# Minimum mask thickness and the square-law failure time

## Statement

An oxide mask of thickness $d$ covers silicon. The coordinate $x$ runs inward from the outer oxide face, so the oxide occupies $0<x<d$ and the silicon $x>d$. The mask fails when the dopant concentration at the silicon surface, on the silicon side of the interface, first reaches the background concentration $C_B$.

**Premises.**

1. Diffusion is one-dimensional and Fickian, with constant diffusivities $D_{\rm ox}$ and $D_{\rm Si}$. The thickness $d$ does not change during the process, and the silicon is semi-infinite.
2. The concentration just inside the outer oxide face is held at $C_0$ for $t>0$. Both layers are free of the diffusing dopant at $t=0$.
3. At the interface the two sides are in segregation equilibrium, $C_{\rm Si}=k\,C_{\rm ox}$ with constant $k>0$, and the flux is continuous.
4. The background dopant is uniform and immobile, of opposite type to the diffusing dopant.

**Definitions.**

$$b=k\sqrt{\frac{D_{\rm Si}}{D_{\rm ox}}},\qquad r=\frac{1-b}{1+b},\qquad \gamma=\frac{C_B(1+b)}{2kC_0},\qquad S(z)=\sum_{n=0}^{\infty}(-r)^n\,\mathrm{erfc}\big((2n+1)z\big).$$

**Result A (square law).** If $C_B<kC_0$, the equation $S(z)=\gamma$ has a largest positive solution $z_*$, and

$$t_{\rm fail}=\frac{d^2}{4z_*^2D_{\rm ox}},\qquad d_{\min}=2z_*\sqrt{D_{\rm ox}t}.$$

Here $d_{\min}$ is the thickness that fails exactly at the end of a process of duration $t$. Every thicker mask survives that process.

**Result B (direct passage).** If $\gamma<1$ and the terms $n\ge1$, which represent reflections inside the oxide, are dropped, $z_*$ is replaced by the number $z_1$ defined by

$$\mathrm{erfc}(z_1)=\frac{C_B(1+b)}{2kC_0},$$

so that

$$d_{\min}=2z_1\sqrt{D_{\rm ox}t},\qquad t_{\rm fail}=\frac{d^2}{4z_1^2D_{\rm ox}}.$$

The relative change that the dropped terms make in the surface concentration is at most

$$\varepsilon(z)=\frac{q}{1-q},\qquad q=|r|\,e^{-8z^2},\qquad z=\frac{d}{2\sqrt{D_{\rm ox}t}}.$$

## Proof

### Step 1. The boundary-value problem

The premises give

$$\partial_tC_{\rm ox}=D_{\rm ox}\,\partial_x^2C_{\rm ox}\quad(0<x<d),\qquad \partial_tC_{\rm Si}=D_{\rm Si}\,\partial_x^2C_{\rm Si}\quad(x>d),$$

with $C_{\rm ox}(0,t)=C_0$, zero initial concentrations, $C_{\rm Si}\to0$ as $x\to\infty$, and at $x=d$

$$C_{\rm Si}=kC_{\rm ox},\qquad D_{\rm ox}\,\partial_xC_{\rm ox}=D_{\rm Si}\,\partial_xC_{\rm Si}.$$

### Step 2. The solution as a sum of images

Put $\ell=2\sqrt{D_{\rm ox}t}$ and $\ell_s=2\sqrt{D_{\rm Si}t}$. The solution is

$$C_{\rm ox}=C_0\sum_{n=0}^{\infty}(-r)^n\left[\mathrm{erfc}\frac{2nd+x}{\ell}+r\,\mathrm{erfc}\frac{2(n+1)d-x}{\ell}\right],$$

$$C_{\rm Si}=\frac{2kC_0}{1+b}\sum_{n=0}^{\infty}(-r)^n\,\mathrm{erfc}\left(\frac{(2n+1)d}{\ell}+\frac{x-d}{\ell_s}\right).$$

Since $0<b<\infty$, we have $|r|<1$. The sums therefore converge geometrically, and for $t>0$ they may be differentiated term by term. Each condition is now checked.

*Diffusion equations.* For constant $a$, the function $f=\mathrm{erfc}\big((a\pm x)/(2\sqrt{Dt})\big)$ satisfies $\partial_tf=D\,\partial_x^2f$. Every oxide term has this form with $D=D_{\rm ox}$. Every silicon term has it with $D=D_{\rm Si}$, because

$$\frac{(2n+1)d}{\ell}=\frac{(2n+1)d\sqrt{D_{\rm Si}/D_{\rm ox}}}{\ell_s}.$$

*Initial state.* Inside each layer every argument of erfc is positive and tends to infinity as $t\to0$. Every term then vanishes. The geometric bound on the terms carries this limit over to the sums. The same bound gives $C_{\rm Si}\to0$ as $x\to\infty$.

*Outer face.* At $x=0$, write $e_n=\mathrm{erfc}(2nd/\ell)$. The sum telescopes:

$$\sum_{n=0}^{\infty}\left[(-r)^ne_n-(-r)^{n+1}e_{n+1}\right]=e_0=1,$$

so $C_{\rm ox}(0,t)=C_0$.

*Segregation.* At $x=d$ both erfc functions in the oxide bracket have the argument $(2n+1)z$, where $z=d/\ell$. Hence

$$C_{\rm ox}(d,t)=C_0(1+r)\,S(z)=\frac{2C_0}{1+b}\,S(z),$$

and $C_{\rm Si}(d,t)$ is $k$ times this value.

*Flux.* Let $G=\sum_n(-r)^ne^{-(2n+1)^2z^2}$. Differentiation at $x=d$ gives

$$-D_{\rm ox}\,\partial_xC_{\rm ox}=C_0(1-r)\sqrt{\frac{D_{\rm ox}}{\pi t}}\,G,\qquad -D_{\rm Si}\,\partial_xC_{\rm Si}=\frac{2kC_0}{1+b}\sqrt{\frac{D_{\rm Si}}{\pi t}}\,G.$$

Because $1-r=2b/(1+b)$ and $b\sqrt{D_{\rm ox}}=k\sqrt{D_{\rm Si}}$, the two fluxes are equal.

### Step 3. Uniqueness

Consider solutions that decay at large $x$ together with their fluxes, and that approach the initial state in mean square. The image solution belongs to this class. For the difference of two such solutions, let $w$ be the difference of $C_{\rm ox}$ in the oxide and the difference of $C_{\rm Si}/k$ in the silicon. Then $w$ is continuous at $x=d$ and vanishes at $x=0$. Define

$$E(t)=\frac12\int_0^dw^2\,dx+\frac k2\int_d^\infty w^2\,dx.$$

Insert the diffusion equations and integrate by parts. The two interface terms cancel, since $w$ and the flux are continuous there, and the outer boundary terms vanish. What remains is

$$\frac{dE}{dt}=-D_{\rm ox}\int_0^d(\partial_xw)^2dx-kD_{\rm Si}\int_d^\infty(\partial_xw)^2dx\le0.$$

Since $E\ge0$ and $E\to0$ as $t\to0$, it follows that $E=0$ for all $t>0$. The image solution is therefore the unique solution in this class.

### Step 4. The square law

The silicon surface concentration is

$$C_s(t)=\frac{2kC_0}{1+b}\,S(z),\qquad z=\frac{d}{2\sqrt{D_{\rm ox}t}}.$$

It equals $C_B$ precisely when $S(z)=\gamma$. Thickness and time enter through $z$ alone.

The function $S$ is continuous for $z>0$ and tends to zero as $z\to\infty$. As $z\to0$, every erfc tends to 1, and the geometric series gives

$$S(z)\to\sum_{n=0}^{\infty}(-r)^n=\frac1{1+r}=\frac{1+b}2.$$

The condition $C_B<kC_0$ is the same as $\gamma<(1+b)/2$. By the intermediate value theorem a solution of $S(z)=\gamma$ then exists. Since $S\to0$ at large $z$, the solutions are bounded above, and by continuity there is a largest one, $z_*$.

At fixed $d$, the variable $z$ falls from infinity as time runs. The first solution it meets is $z_*$, so failure occurs when $d/(2\sqrt{D_{\rm ox}t})=z_*$. Solving for $t$ gives $t_{\rm fail}$, and solving for $d$ gives $d_{\min}$. A thicker mask has $z>z_*$ at every moment up to $t$ and has not failed. This proves Result A. The square law thus holds with all reflections included; they affect the value of $z_*$, not the power of $d$.

### Step 5. Direct passage and its error

The term $n=0$ alone gives $\mathrm{erfc}(z_1)=\gamma$. Since erfc falls strictly from 1 to 0 on $z>0$, this equation has exactly one positive solution if $0<\gamma<1$. Inserting $z_1$ for $z_*$ gives the formulas of Result B.

To bound the remaining terms, substitute $u=y+v$ in the integral that defines erfc:

$$e^{y^2}\mathrm{erfc}(y)=\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2yv}\,dv.$$

The right side decreases with $y$. Comparing its values at $(2n+1)z$ and $z$ gives

$$\mathrm{erfc}\big((2n+1)z\big)\le e^{-[(2n+1)^2-1]z^2}\,\mathrm{erfc}(z)\le e^{-8nz^2}\,\mathrm{erfc}(z)\qquad(n\ge1),$$

because $(2n+1)^2-1=4n(n+1)\ge8n$. Summation then yields

$$\left|\frac{S(z)}{\mathrm{erfc}(z)}-1\right|\le\sum_{n=1}^{\infty}|r|^ne^{-8nz^2}=\frac{q}{1-q}=\varepsilon(z).$$

This proves Result B. For $r\ne0$, a prescribed tolerance $\delta>0$ is met if $q\le\delta/(1+\delta)$, that is, if

$$8z^2\ge\ln\frac{|r|(1+\delta)}{\delta}.$$

### Step 6. Direction of the error

If $b>1$, then $-r>0$ and all terms of $S$ are positive. Hence $S(z_1)>\gamma$ and $z_*>z_1$: direct passage gives too small a thickness. At that thickness and at the end of the process, the surface concentration satisfies

$$C_B<C_s\le C_B\,[1+\varepsilon(z_1)].$$

If $b<1$, the series alternates with terms of decreasing magnitude, so $S(z)<\mathrm{erfc}(z)\le\gamma$ for all $z\ge z_1$. Then $z_*<z_1$, and direct passage gives too large a thickness. If $b=1$, then $r=0$ and the two values coincide.

## Numerical illustration

Boron is diffused at 1100 °C to form a base in n-type silicon with a donor concentration of 10¹⁶ cm⁻³. Failure means that the boron concentration at the masked silicon surface equals the donor concentration. The process lasts 3600 s. The transport parameters below are assumed for a model oxide and model silicon at this temperature, so the results belong to this model.

| Quantity | Assumed value |
|---|---|
| $C_0$, boron in the oxide at its outer face | 10²⁰ cm⁻³ |
| $k=C_{\rm Si}/C_{\rm ox}$ | 0.3 |
| $D_{\rm ox}$ | 10⁻¹⁵ cm²/s |
| $D_{\rm Si}$ | 1.5 × 10⁻¹³ cm²/s |

The definitions give $b=$ 3.67 and $r=$ −0.572. The required erfc value is

$\gamma=C_B(1+b)/(2kC_0)=$ 7.79 × 10⁻⁴,

which is below 1. Its solution is $z_1=$ 2.3760. With $\sqrt{D_{\rm ox}t}=$ 19.0 nm, the minimum mask thickness is

$d_{\min}=2z_1\sqrt{D_{\rm ox}t}=$ **90.2 nm**.

Since $b>1$, direct passage errs towards a thin mask. The bound on the relative excess of the surface concentration over $C_B$ is $\varepsilon(z_1)=$ 1.4 × 10⁻²⁰. Solving $S(z)=\gamma$ with the terms from $n=0$ to $n=20$ gives $z_*=$ 2.3760.

Direct passage and the sum with reflections coincide where the surface concentration crosses $C_B$ at $d_{\min}$, and they separate only for much thinner masks, where direct passage gives too low a concentration. The curves show $C_s$ at the end of the process, after 3600 s, against the mask thickness $d$, with the concentrations and transport parameters held at the values above and the reflections summed up to $n=20$.

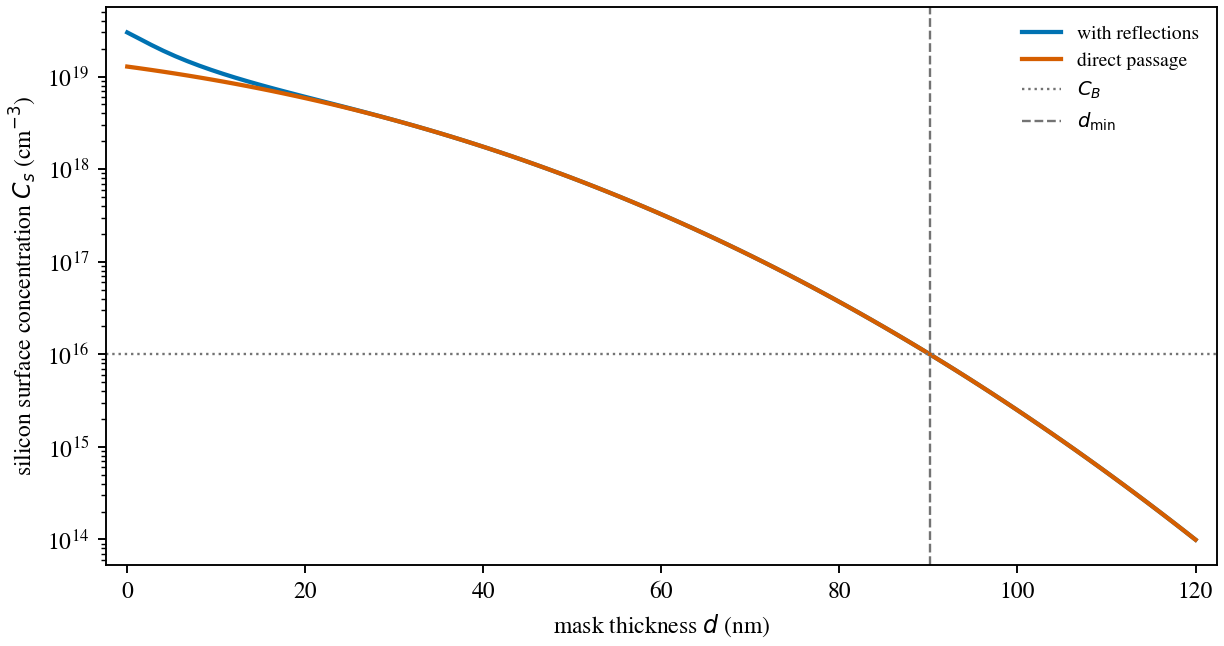

For a mask of thickness 200 nm, the failure time is

$t_{\rm fail}=d^2/(4z_1^2D_{\rm ox})=$ **1.77 × 10⁴ s**.

This is 4.92 times the process duration, equal to the square of the thickness ratio $d/d_{\min}=$ 2.22.